Third-law drift produced by a constant pressure calibration error

1. Conventions and claim

Model reaction, with molar quantities counted per mole of trimer:

3 MoO₃(s) ⇌ Mo₃O₉(g).

Premises of the model: the solid is pure, has no phase change in the range considered, and has its volume set to zero. The trimer is the single species that leaves it. The gas is an ideal mixture, and the carrier gas does not react.

Let p be the equilibrium partial pressure of the trimer and p° = 1 bar the standard pressure. Then

K = p/p°.   (1)

Δ means products minus reactants, R is the gas constant and T the thermodynamic temperature. The quantity sought is H_r = ΔH°(T_r), the standard reaction enthalpy at T_r = 298.15 K.

Two thermal functions are taken as known independently of the vapour pressures: the heat-capacity change ΔCp°(T), and the entropy change ΔS°(T) formed from absolute (third-law) entropies. Define

h(T) = ΔH°(T) − H_r = ∫ ΔCp° dT, taken from T_r to T,
Φ(T) = ΔS°(T) − h(T)/T.   (2)

Φ is the change in the Gibbs energy function, with the sign convention Φ = −[ΔG°(T) − H_r]/T.

A prime marks a value delivered by the faulty apparatus. The readings K′(T) are evaluated in two ways.

Third-law evaluation, one enthalpy from each point:

H_III(T) = T [Φ(T) − R ln K′(T)].   (3)

Second-law evaluation, from the slope:

H_II(T) = −R d ln K′/d(1/T),   S_II(T) = H_II/T + R ln K′.   (4)

H_III estimates H_r. H_II estimates ΔH°(T), so H_II − h is the quantity to compare with H_III. S_II estimates ΔS°(T).

Claim. If K′ = fK, with f positive and independent of T, then

H_III = H_r − RT ln f,   dH_III/dT = −R ln f,   (5)

H_II = ΔH°(T),   S_II = ΔS°(T) + R ln f.   (6)

So pressures that read high (f > 1) give a third-law enthalpy that is too low and falls linearly with T. Pressures that read low give one that is too high and rises.

2. The factor f in transpiration

An amount n_c of carrier gas passes over the solid at constant total pressure P and leaves saturated. All vapour transport is taken to be by this flow. The solid loses a mass m, so the amount of trimer carried off is n_v = m/M, with M the molar mass of the trimer. By Dalton's law the mole fraction of trimer is

y = p/P = n_v/(n_v + n_c).   (7)

Let the flow meter read g times the true flow, with g constant, while m, P and T are read correctly. The reported pressure is

p′ = P n_v/(n_v + g n_c).   (8)

Divide (8) by p, and use n_v : n_c = y : (1 − y):

f = p′/p = (n_v + n_c)/(n_v + g n_c) = 1/[g + (1 − g) y].   (9)

In the dilute limit y → 0 this tends to the constant f₀ = 1/g. A meter that reads low assigns the mass loss to too little gas, and the pressure comes out high. Section 6 derives the correction for finite y.

If instead the flow is right and P is read with a constant factor, (7) passes that factor to p′ at every y.

3. Route A: Gibbs energy function and least squares

A1. Equilibrium condition. The reaction isotherm is ΔG° = −RT ln K. By (2),

ΔG° = H_r + h − TΔS° = H_r − TΦ.

Equate the two expressions:

R ln K = Φ − H_r/T.   (10)

With true constants, (3) therefore returns H_r at every temperature.

A2. Faulty constants. The logarithm turns the factor into an added term:

R ln K′ = Φ − H_r/T + R ln f.   (11)

A3. Third-law value. Insert (11) into (3). Φ cancels:

H_III = T [Φ − Φ + H_r/T − R ln f] = H_r − RT ln f.

H_r and f are constants, so dH_III/dT = −R ln f. This is (5). Since Φ has cancelled, the drift is linear whatever the form of ΔCp°(T).

A4. Second-law value. From dΔS°/dT = ΔCp°/T and dh/dT = ΔCp°,

dΦ/dT = ΔCp°/T − ΔCp°/T + h/T² = h/T².

Differentiate (11). The term R ln f drops out:

R d ln K′/dT = (h + H_r)/T² = ΔH°(T)/T².

Because d(1/T) = −dT/T², definition (4) reads H_II = RT² d ln K′/dT. Hence H_II = ΔH°(T). Put this and (11) into the second part of (4):

S_II = (H_r + h)/T + Φ − H_r/T + R ln f = ΔS° + R ln f.

This is (6).

A5. A finite set of points. Take abscissae xᵢ = 1/Tᵢ, not all equal, ordinates zᵢ = ln Kᵢ, and positive weights wᵢ that sum to 1 and do not depend on f. Write ⟨x⟩ = Σ wᵢxᵢ and ⟨z⟩ = Σ wᵢzᵢ. Setting the derivatives of Σ wᵢ(zᵢ − a − b xᵢ)² with respect to a and b to zero gives

b = Σ wᵢ(xᵢ − ⟨x⟩) zᵢ / Σ wᵢ(xᵢ − ⟨x⟩)²,
a = ⟨z⟩ − b⟨x⟩.   (12)

Replace each zᵢ by zᵢ + ln f. The numerator of b changes by

ln f · Σ wᵢ(xᵢ − ⟨x⟩) = ln f · (⟨x⟩ − ⟨x⟩) = 0.

So b stays the same and a rises by ln f. The fitted enthalpy −Rb is unchanged, and the fitted entropy Ra rises by R ln f. No straight-line form of the zᵢ was used, so this holds with curvature and with scatter.

A6. Recovering H_r and f. Move Φ to the left of (11):

Y = R ln K′ − Φ = R ln f − H_r/T.   (13)

Y against 1/T is a straight line with slope −H_r and intercept R ln f. Its slope gives the second-law enthalpy already reduced to T_r.

Average (5) over the points:

⟨H_III⟩ = H_r − R⟨T⟩ ln f.   (14)

The bias does not shrink as points are added at the same mean temperature. The gap between the second-law value of H_r and the mean third-law value is R⟨T⟩ ln f.

4. Route B: reversible heat and the Clapeyron equation

This route follows the vapour through reversible processes and uses neither the reaction isotherm nor (10). Let s_g, v, H_g and μ_g be the molar entropy, volume, enthalpy and chemical potential of the trimer. Let s_s and μ_s refer to one mole of solid MoO₃.

B1. Heat of sublimation. In an ideal mixture μ_g depends on T and the partial pressure. With zero solid volume μ_s does not depend on pressure. The carrier can thus be removed without changing p.

Form one mole of vapour reversibly at constant T and at the coexistence pressure p. The heat absorbed, L, equals the enthalpy change because the pressure is constant. It equals T times the entropy change because the process is reversible:

L = T Δs(T, p),   where Δs(T, u) = s_g(T, u) − 3 s_s(T).   (15)

Here u stands for an arbitrary vapour pressure.

B2. Pressure dependence. Use v = RT/u and the Maxwell relation (∂s_g/∂u)_T = −(∂v/∂T)_u:

(∂s_g/∂u)_T = −R/u,
(∂H_g/∂u)_T = v + T(∂s_g/∂u)_T = 0.   (16)

The enthalpy is independent of pressure, so L = ΔH°(T). The entropy is not; integration from p° gives

Δs(T, u) = ΔS°(T) − R ln(u/p°).   (17)

B3. Meaning of the third-law evaluation. With K′ = p′/p°, definitions (2) and (3) and equation (17) combine to

H_III = T Δs(T, p′) − h.   (18)

The evaluation thus applies the balance (15) at the reported pressure, as though solid and vapour coexisted there.

B4. A path to the reported state. Go from the solid to vapour at (T, p′) in two reversible isothermal steps.

Step 1: sublime at the true pressure p. The heat absorbed is L.

Step 2: bring the vapour, out of contact with the solid, from p to p′ = fp. By (16) the heat absorbed is

Q = T ∫ (−R/u) du, taken from p to fp,
Q = −RT ln(fp/p) = −RT ln f.   (19)

The true pressure, and with it all its temperature dependence, cancels in the ratio of the limits.

Entropy is a state function, so T Δs(T, p′) = L + Q. Then (18) gives

H_III = L + Q − h = H_r − RT ln f.

Step 2 changes no enthalpy: its heat Q is balanced by the work RT ln f done on the gas. The third-law evaluation nevertheless counts Q as reaction enthalpy. The entropy change of step 2 is the constant −R ln f, so Q is proportional to T and the drift is −R ln f. This is (5).

B5. Slope of the coexistence curve. Along the curve μ_g = 3μ_s, and so dμ_g = 3 dμ_s:

−s_g dT + v dp = −3 s_s dT.

Hence Δs = v dp/dT, and (15) becomes the Clapeyron equation

L = T v dp/dT.   (20)

With v = RT/p the right side is RT² d ln p/dT. The second-law evaluation (4) is therefore (20) applied to the reported curve. On that curve the molar volume and the slope are

v′ = RT/(fp) = v/f,   dp′/dT = f dp/dT.

The two factors cancel:

H_II = T v′ dp′/dT = T v dp/dT = L = ΔH°(T).

B6. Second-law entropy. H_II/T is the true entropy of sublimation Δs(T, p), but the evaluation attaches it to the pressure fp. Conversion from fp to p° adds R ln(fp/p°). By (17),

S_II = ΔS° − R ln(p/p°) + R ln(fp/p°) = ΔS° + R ln f.

Together with B5 this is (6).

5. What each route assumes

Both routes:
• Equilibrium holds at each point, and the temperatures are right.
• One factor f applies to all points.
• ΔS° and h are right. They enter H_III and the reduction of H_II to T_r; the slope in (4) needs neither.

Route A:
• It uses the reaction isotherm and K′ = fK. No equation of state enters A1 to A6. The ideal gas is needed beforehand, in (1) and (7), to turn a flow or pressure error into a factor on K.
• It holds for any stoichiometry. If every partial pressure in an ideal-gas reaction is read q times its true value, then f = q^Δν, where Δν is the change in moles of gas. The shift is −Δν RT ln q, and it vanishes for Δν = 0.
• The factor belongs to the reaction as written. Per mole of MoO₃, K and f are replaced by their cube roots, and the shift is one third of that in (5).
• The statement about fitted lines needs weights that do not change with f.

Route B:
• It uses a pure solid in equilibrium with one gas species, so that T fixes a single coexistence pressure.
• It uses v = RT/u and zero solid volume inside the derivation. They make the entropy of step 2 a constant, the enthalpy independent of pressure, and the product v dp/dT independent of f.
• It needs a differentiable curve p(T) and treats the local slope; fits to scattered points are covered by A5.
• In return it identifies the shift as the heat of a reversible isothermal compression or expansion.

Dropping the constancy of f. Equation (11) still holds for a differentiable f(T). Repeating A3 and A4 gives

H_III − H_r = −RT ln f,
H_II − ΔH° = RT² d ln f/dT.   (21)

The second-law enthalpy is thus unchanged throughout an interval if and only if f is constant there. Differentiating the first line and comparing with the second gives

H_II − h = H_III − T dH_III/dT.   (22)

The tangent to H_III(T), extended to T = 0, meets the axis at the reduced second-law enthalpy.

A linear drift does not prove that f is constant. For ln f = α + β/T with constants α and β, (21) gives H_III = H_r − Rβ − RαT. This is also a straight line, but H_II is now wrong by −Rβ.

Dropping the correctness of ΔS°. A constant error δ in ΔS° adds δ to Φ and Tδ to H_III, and leaves H_II alone. In both enthalpies it acts like a factor f = exp(−δ/R). Assigning a drift to the calibration therefore requires an independently known entropy.

6. Finite vapour content

Write (9) as

f = f₀/(1 + ε),   ε = (1 − g) y/g.   (23)

At constant P, ε is proportional to p, so dε/dT = ε ΔH°/(RT²) by (20). Then d ln f/dT = −[ε/(1 + ε)] ΔH°/(RT²), and (21) becomes

H_III − H_r = −RT ln f₀ + RT ln(1 + ε),
H_II − ΔH° = −ΔH° ε/(1 + ε).   (24)

For a flow error, (5) and (6) are the limit ε → 0, and (24) gives the departures from that limit.

7. Model transpiration run

Assume the round parameters H_r = 380 kJ/mol, ΔS°(T_r) = 330 J/(mol K) and a constant ΔCp° = −40 J/(mol K). All results below are the model's, not data on real MoO₃. With constant ΔCp°,

h = ΔCp° (T − T_r),   ΔS°(T) = ΔS°(T_r) + ΔCp° ln(T/T_r).

Conditions: P = 1 bar, a true carrier amount n_c = 2 mol per point, and a meter factor g = 0.8. Atomic masses of 95.95 amu for Mo and 15.999 amu for O give M = 431.8 g/mol.

Prediction from (5) and (6): f₀ = 1.25, a drift of −1.855 J/(mol K), and a second-law entropy too high by 1.855 J/(mol K).

In the table p follows from (10), m from (7), p′ from (8) and H_III from (3). The last column is the dilute-limit shift, to be compared with H_III − H_r. The last three columns are in kJ/mol.

T (K) | m (mg) | p (Pa) | p′ (Pa) | H_III | H_III − H_r | −RT ln f₀
900 | 1.61 | 0.187 | 0.234 | 378.330 | -1.670 | -1.670
925 | 5.83 | 0.675 | 0.844 | 378.284 | -1.716 | -1.716
950 | 19.6 | 2.27 | 2.84 | 378.237 | -1.763 | -1.763
975 | 61.8 | 7.15 | 8.94 | 378.191 | -1.809 | -1.809
1000 | 183 | 21.2 | 26.5 | 378.145 | -1.855 | -1.855

Third law. With equal weights the mean is 378.238 kJ/mol, low by 1.76 kJ/mol. A line fitted to H_III against T has the slope −1.851 J/(mol K). From the first point to the last, H_III falls by 0.185 kJ/mol. By (5) and (14) the ratio of this spread to the mean bias is the temperature span divided by ⟨T⟩, here 0.105. The five values thus agree with one another far better than they agree with H_r.

The plot below shows the five values together with the line (5), extended to T = 0, for the factor f₀ = 1.25 of the run and for its reciprocal, both with H_r = 380 kJ/mol. The values cover only a short stretch of the falling line, well below H_r; pressures that read low would give the rising line. Both lines meet the axis T = 0 at H_r, as (22) requires for a constant f.

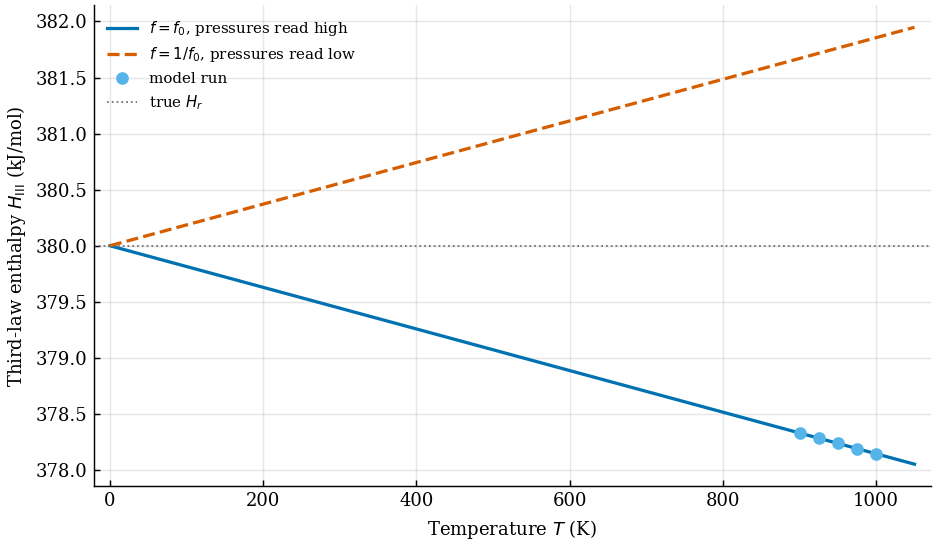

Second law. The fit (12) of ln K against 1/T gives −Rb = 354.004 kJ/mol for the true constants and 354.004 kJ/mol for the constants f₀K. The fit (13), applied to the reported pressures p′, gives H_r = 379.996 kJ/mol and f = 1.2494.

Finite vapour content. Among the five points ε is largest at 1000 K, where it is 5.30 × 10⁻⁵. There (24) adds 0.44 J/mol to H_III and lowers the local H_II by 19 J/mol. The variation of ε over the run makes the fitted second-law H_r low by 3.6 J/mol, less than one hundredth of the third-law bias.